# Appendix: Response of the multistructural torsional partition function

**Question.** A model of 1-butanol is held at 800 K. How does its partition function respond to a change of torsional stiffness, coupling, inertia or number of wells?

## The partition function

Let $\beta=1/k_BT$, with angles in radians. Each structure $j$ is a potential minimum of energy $U_j$ above the lowest one. Mirror images count separately; the $\sigma$ copies related by internal rotation of identical atoms count once. We take overall rotation, the $t$ torsions and the remaining vibrations as separable, with a rigid-rotor factor $Q_{\mathrm{rot},j}$ and a constant torsional kinetic matrix $\mathbf D_j$ for each structure. The positive definite torsional Hessian $\mathbf K_j$ gives frequencies through $\det(\mathbf K_j-\omega^2\mathbf D_j)=0$. With $u=\beta\hbar\omega$,

$$Q_{\mathrm{HO},j}=Q_{\perp,j}\prod_{m=1}^{t}\frac{1}{2\sinh(u_{jm}/2)},$$

where $Q_{\perp,j}$ belongs to the remaining vibrations.

The Voronoi cell of a structure contains the torsion angles nearer to it than to any other minimum. Its volume $\Omega_j$ fixes the local periodicities by $\prod_\tau M_{j\tau}=(2\pi)^t/\Omega_j$. For a box, $M_{j\tau}$ is $2\pi$ divided by the edge length; for other shapes we take equal $M_{j\tau}$.

Multiply each angular displacement by its $M_{j\tau}$. The Hessian becomes $\mathbf L_j\mathbf K_j\mathbf L_j$, with $\mathbf L_j=\mathrm{diag}(1/M_{j\tau})$. Call its eigenvalues $W_{j\eta}/2$ and its orthonormal coordinates $y_\eta$; a single torsion has $W=2D\omega^2/M^2$. We adopt the potential $\sum_\eta\frac12W_{j\eta}(1-\cos y_\eta)$ on $|y_\eta|\le\pi$, which reproduces both the Hessian and the cell volume. With $x=\beta W/2$, the ratio of its classical configuration integral to the harmonic one is, per coordinate,

$$f(x)=\frac{\int_{-\pi}^{\pi}e^{-x(1-\cos y)}\,dy}{\sqrt{2\pi/x}}=\sqrt{2\pi x}\,e^{-x}I_0(x),$$

where $I_n$ denotes a modified Bessel function. The multistructural approximation applies these classical ratios to the quantum harmonic functions:

$$Q=\sum_jQ_{\mathrm{rot},j}\,e^{-\beta U_j}\,Q_{\mathrm{HO},j}\prod_{\eta=1}^{t}f(x_{j\eta}).\tag{1}$$

As $T\to0$, $I_0(x)\sim e^x/\sqrt{2\pi x}$ gives $f\to1$.

Since $\prod\omega^2=\det\mathbf K/\det\mathbf D$ and $\prod x=\beta^t\det\mathbf K/\prod M^2$, the determinant of $\mathbf K$ cancels:

$$Q=\left(\frac{2\pi}{\beta\hbar^2}\right)^{t/2}\sum_jQ_{\mathrm{rot},j}Q_{\perp,j}\,e^{-\beta U_j}\frac{\sqrt{\det\mathbf D_j}}{\prod_\tau M_{j\tau}}\prod_\eta e^{h(x_{j\eta})}\prod_m r(u_{jm}).\tag{2}$$

Here $h(x)=\ln I_0(x)-x=-x+x^2/4+O(x^4)$ and $r(u)=(u/2)/\sinh(u/2)$, so $\ln r=-u^2/24+O(u^4)$. Differentiating the configuration integral gives thermal averages:

$$h'=-\langle1-\cos y\rangle<0,\qquad h''=\mathrm{Var}(\cos y)=1-\frac{I_1}{xI_0}-\frac{I_1^2}{I_0^2}>0.$$

Cells that fill torsion space obey $\sum_j\prod_\tau M_{j\tau}^{-1}=1/\sigma$. If all structures share $Q_{\mathrm{rot}}$, $Q_\perp$ and $\mathbf D$, then $Q/(Q_{\mathrm{rot}}Q_\perp)$ approaches the free-rotor value $(2\pi/\beta\hbar^2)^{t/2}\sqrt{\det\mathbf D}/\sigma$ as $T\to\infty$.

## The model

All parameters are assumed, and the results are the model's. Torsion 1 turns the methyl group ($\sigma=3$), torsions 2 and 3 the inner C–C bonds, and torsion 4 the hydroxyl group. Each has three evenly spaced wells, giving 27 structures with every $M=3$. Two wells of each inner torsion lie 2 kJ/mol above the third; the hydroxyl wells have equal energies.

All structures share $Q_{\mathrm{rot}}$, $Q_\perp$ and diagonal matrices $\mathbf K$ and $\mathbf D$:

| Torsion | $K_{\tau\tau}$ (kJ/mol) | $D_{\tau\tau}$ (amu Å²) | $x$ | $u$ |
|---|---|---|---|---|
| 1 | 60 | 3 | 1.00 | 0.427 |
| 2, 3 | 60 | 15 | 1.00 | 0.191 |
| 4 | 20 | 0.8 | 0.334 | 0.477 |

Equation (1) gives $\prod f$ = 1.70 and $Q/(Q_{\mathrm{rot}}Q_\perp)$ = 4130. Each change below starts from this state and holds $Q_{\mathrm{rot}}$ and $Q_\perp$ fixed. Write $\Delta=\ln(Q_{\mathrm{new}}/Q)$.

## Prediction by reasoning

**(a) Double $K_{44}$.** Both $x_4$ and $u_4^2$ double. Because $h$ and $r$ are decreasing functions, $Q$ falls. The expansions give $\Delta\approx-x_4+3x_4^2/4-u_4^2/24$.

**(b) Add potential coupling, $K_{23}=K_{22}/2$.** The two equal barriers split, giving $x_2(1\pm\frac12)$. The sum of $u^2$, proportional to $\mathrm{tr}(\mathbf D^{-1}\mathbf K)$, is unchanged. Because $h$ is convex, the softened coordinate gains more than the stiffened one loses. Thus $Q$ rises, with $\Delta\approx h''(x_2)\,x_2^2/4$.

**(c) Add kinetic coupling, $D_{23}=D_{22}/2$.** The barriers do not contain $\mathbf D$, so every $f$ is unchanged. The determinant shrinks by the factor $3/4$, and $\sum u^2$ grows by $2u_2^2/3$. Both lower $Q$: $\Delta\approx\frac12\ln\frac34-u_2^2/36$.

**(d) Double $D_{44}$.** Again every $f$ is unchanged. The determinant doubles and $u_4^2$ halves, so $Q$ rises: $\Delta\approx\frac12\ln2+u_4^2/48$.

**(e) Give the hydroxyl torsion two evenly spaced wells of equal energy, at fixed $K_{44}$.** Now $M_4=2$. In Eq. (2) the larger cells compensate for the smaller number of structures, and the frequencies stay fixed. The barrier grows by the factor $9/4$, so $Q$ falls: $\Delta\approx-5x_4/4+65x_4^2/64$.

## Calculation

The table compares these estimates with Eq. (1), evaluated by diagonalising the changed matrices. The harmonic column sets every $f=1$.

| Change | Estimated $\Delta$ | $\Delta$ from Eq. (1) | Harmonic $\Delta$ | $Q_{\mathrm{new}}/Q$ |
|---|---|---|---|---|
| (a) Stiffer hydroxyl | -0.260 | -0.263 | -0.356 | 0.769 |
| (b) Potential coupling | 0.089 | 0.089 | 0.144 | 1.093 |
| (c) Kinetic coupling | -0.145 | -0.145 | -0.145 | 0.865 |
| (d) Larger hydroxyl inertia | 0.351 | 0.351 | 0.351 | 1.421 |
| (e) Two hydroxyl wells | -0.304 | -0.309 | -0.405 | 0.734 |

Every predicted sign holds, and the largest relative deviation of an estimate from Eq. (1) is 1.5%. In (a), (b) and (e), the factor $\prod f$ opposes the harmonic response and reduces its size without reversing it.

As $T\to\infty$, $h$ and $\ln r$ vanish. By Eq. (2), the responses to these three changes of the potential then tend to zero, whereas the inertial responses (c) and (d) tend to $\frac12\ln\frac34$ and $\frac12\ln2$, the changes of $\ln\sqrt{\det\mathbf D}$.

The response to doubling $K_{44}$, change (a), fades towards zero on heating, while its harmonic value levels off at $-\frac12\ln2$. The figure shows both against temperature, with all other model parameters fixed, together with the response to doubling $D_{44}$, change (d). The latter is the same with or without $\prod f$ and settles at $\frac12\ln2$.

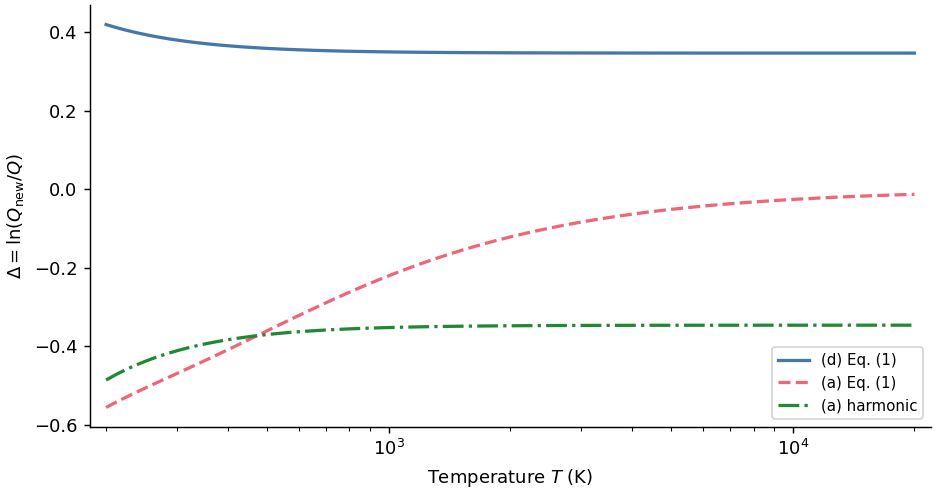

